Dear colleague,

Diabatic states propagated along a trajectory can depend on the route by which a geometry was reached. Here is a problem that shows you by how much, for a model of ethylene's valence states with an intruding Rydberg state.

**Problem**

Take two valence states and one Rydberg state as a geometry-independent orthonormal basis, and two dimensionless vibrational coordinates $x=\rho\cos\varphi$, $y=\rho\sin\varphi$. Let

$$H=\begin{pmatrix}0&0&\lambda x\\0&0&\lambda y\\\lambda x&\lambda y&\Delta\end{pmatrix}.$$

This form and its parameters are assumed, so the results belong to the model: $\lambda$ = 0.2 eV, and a Rydberg gap $\Delta$ of either 2.0 eV (remote) or 0.4 eV (intruding).

Retain the two lowest adiabatic states. Diabatise them once counterclockwise around the circle $\rho$ = 1, starting at $\varphi=0$ with diabatic and adiabatic states equal. Find

(a) the angle by which the diabatic basis fails to close;

(b) that angle when the circuit takes $N$ = 12 equal steps;

(c) the spurious diabatic coupling and population after the circuit.

**Propagation**

For real, orthonormal, smooth adiabatic states, the couplings $f^\mu_{ij}=\langle i|\partial_\mu j\rangle$ are antisymmetric in $i,j$. Call their retained block $F_\mu$, and write the diabatic states as $|d_a\rangle=\sum_i|i\rangle A_{ia}$, summed over retained states, with $A$ orthogonal. Demanding $\langle d_a|\,d/ds\,|d_b\rangle=0$ along a path $\mathbf R(s)$ gives

$$\frac{dA}{ds}=-\Big(\mathbf F\cdot\frac{d\mathbf R}{ds}\Big)A.\tag{1}$$

For a step $\delta\mathbf R$, define the retained overlap with the new geometry on the left:

$$S_{ij}=\langle i(\mathbf R+\delta\mathbf R)|j(\mathbf R)\rangle,\qquad S=1-\mathbf F\cdot\delta\mathbf R+O(\delta R^2).$$

Antisymmetry makes $S^TS=1+O(\delta R^2)$. For nonsingular $S$, the update

$$A_{n+1}=S(S^TS)^{-1/2}A_n\tag{2}$$

therefore keeps $A$ orthogonal and reproduces (1) to first order.

**Failure to close**

Go counterclockwise around a small square of side $\ell$ within which the states are smooth. Multiply the four edge propagators $\exp(\mp\ell F_\mu)$, evaluated at the edge midpoints, with later edges on the left. The first-order terms cancel. At second order, the variation of $\mathbf F$ supplies a curl and the ordering supplies a commutator:

$$A_{\rm end}=[1-\ell^2C+O(\ell^3)]A_{\rm start},\qquad C=\partial_xF_y-\partial_yF_x+[F_x,F_y].$$

The curl has elements $\langle\partial_xi|\partial_yj\rangle-\langle\partial_yi|\partial_xj\rangle$. Insert the complete set of states $k$, using $\langle\partial_xi|k\rangle=-f^x_{ik}$. The retained states cancel the commutator, leaving

$$C_{ij}=-\sum_{k\ \rm excluded}\big(f^x_{ik}f^y_{kj}-f^y_{ik}f^x_{kj}\big).\tag{3}$$

**(a) The continuous circuit**

Define $\theta$ by $\tan2\theta=2\lambda\rho/\Delta$, with $0<\theta<\pi/4$. The eigenstates and energies are

$$|1\rangle=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta),\qquad E_1=-\lambda\rho\tan\theta,$$

$$|2\rangle=(-\sin\varphi,\ \cos\varphi,\ 0),\qquad E_2=0,$$

$$|3\rangle=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),\qquad E_3=\lambda\rho\cot\theta.$$

With $\theta'=d\theta/d\rho$, differentiation gives the independent nonzero couplings

$$f^\varphi_{12}=-\cos\theta,\qquad f^\rho_{13}=\theta',\qquad f^\varphi_{23}=\sin\theta.$$

Equation (3), with the Jacobian $1/\rho$ of polar coordinates, becomes

$$C_{12}=\frac{\theta'\sin\theta}{\rho}\ \longrightarrow\ \frac{\lambda^2}{\Delta^2}\quad(\rho\to0).$$

Area times this limit gives the small-loop estimate $\gamma_0=\pi(\lambda\rho/\Delta)^2$.

On the circle, $F_\varphi=-J\cos\theta$ is constant, where

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

Equation (1) then integrates to $A(\varphi)=\exp(J\varphi\cos\theta)$. Since $\exp(2\pi J)=1$,

$$A(2\pi)=e^{-\gamma J}=\begin{pmatrix}\cos\gamma&-\sin\gamma\\\sin\gamma&\cos\gamma\end{pmatrix},\qquad\gamma=2\pi(1-\cos\theta).$$

This $\gamma$ equals the integral of $C_{12}$ over the enclosed disc. The valence degeneracy at the origin contributes the full turn that we removed, so the mismatch comes from the excluded state.

**(b) Finite steps**

For a step $\epsilon=2\pi/N$ with $N>4$,

$$S=\begin{pmatrix}\cos^2\theta\cos\epsilon+\sin^2\theta&\cos\theta\sin\epsilon\\-\cos\theta\sin\epsilon&\cos\epsilon\end{pmatrix}$$

has positive determinant and trace. Its orthogonal factor in (2) is the rotation $e^{\beta J}$ that makes $e^{-\beta J}S$ symmetric and positive definite. Hence

$$\tan\beta=\frac{S_{12}-S_{21}}{S_{11}+S_{22}},\qquad\tan\frac\beta2=\cos\theta\tan\frac\epsilon2.$$

The $N$ rotations add, so the mismatch is

$$\gamma_N=2\pi-2N\arctan\Big(\cos\theta\tan\frac\pi N\Big).$$

As $N\to\infty$, $\gamma_N\to\gamma$: you cannot remove the mismatch by shortening the steps.

**(c) Coupling and population**

The diabatic potential matrix $V=A^T\,\mathrm{diag}(E_1,0)\,A$ starts out diagonal. After the circuit, at the same geometry,

$$V_{12}=-\tfrac12E_1\sin2\gamma.$$

The adiabatic state $|1\rangle$, initially equal to $|d_1\rangle$, is now assigned a population $P_2=|\langle d_2|1\rangle|^2=\sin^2\gamma$ in the second diabatic state.

**Numbers**

For the intruding state, $\tan2\theta$ = 2 × (0.2 eV) × 1 / (0.4 eV) = 1. Both cases follow from the formulas above:

| Quantity | Remote | Intruding |
|---|---|---|
| $\Delta$ (eV) | 2.0 | 0.4 |
| $\theta$ (rad) | 0.0987 | 0.393 |
| $E_1$ (meV) | −19.8 | −82.8 |
| Estimate $\gamma_0$ (rad) | 0.0314 | 0.785 |
| (a) $\gamma$ (rad) | 0.0306 | 0.478 |
| (b) $\gamma_N$ (rad) | 0.0292 | 0.459 |
| (c) $V_{12}$ (meV) | 0.605 | 33.9 |
| (c) $P_2$ | 9.35 × 10⁻⁴ | 0.212 |

The intrusion enlarges the mismatch by a factor of 15.6. If you read diabatic populations from this two-state calculation, one circuit would show you an apparent transfer of 21.2 % for an unchanged electronic state.

The mismatch grows as $\Delta^{-2}$ while the Rydberg state is remote, then levels off towards $2\pi(1-1/\sqrt2)$ = 1.84 rad as the gap closes and $\theta\to\pi/4$. The figure shows $\gamma$, $\gamma_N$ and $\gamma_0$ against $\Delta$ for $\lambda$ = 0.2 eV, $\rho$ = 1 and $N$ = 12. You can see that $\gamma_N$ stays just below $\gamma$ throughout, whereas the small-loop estimate is already too large by a factor of 1.64 at the intruding gap.

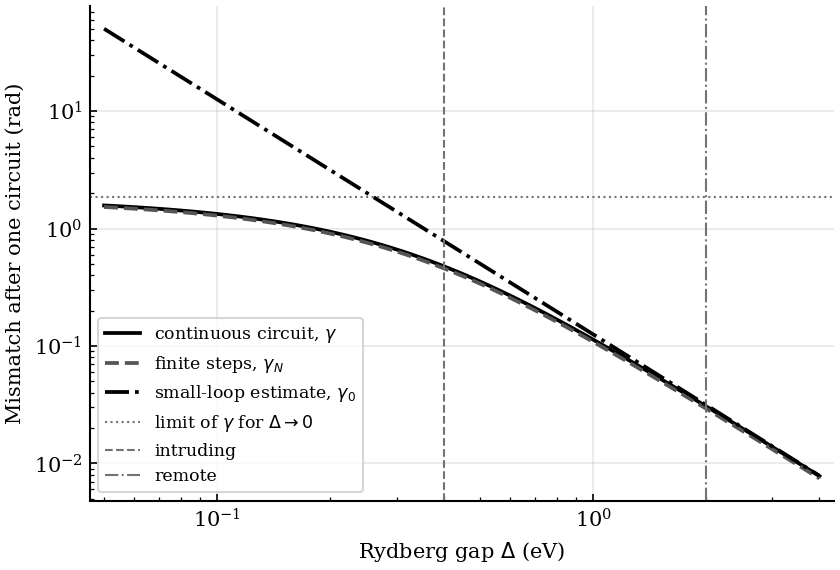

Retaining the Rydberg state as well empties the sum in (3), so $C=0$. With $X$ the matrix whose columns are the three eigenvectors, $F_\mu=X^T\partial_\mu X$, and (1) is solved by $A=X^T(\mathbf R)X(\mathbf R_{\rm start})$. This matrix returns to the identity after the circuit, and the spurious coupling and population both vanish.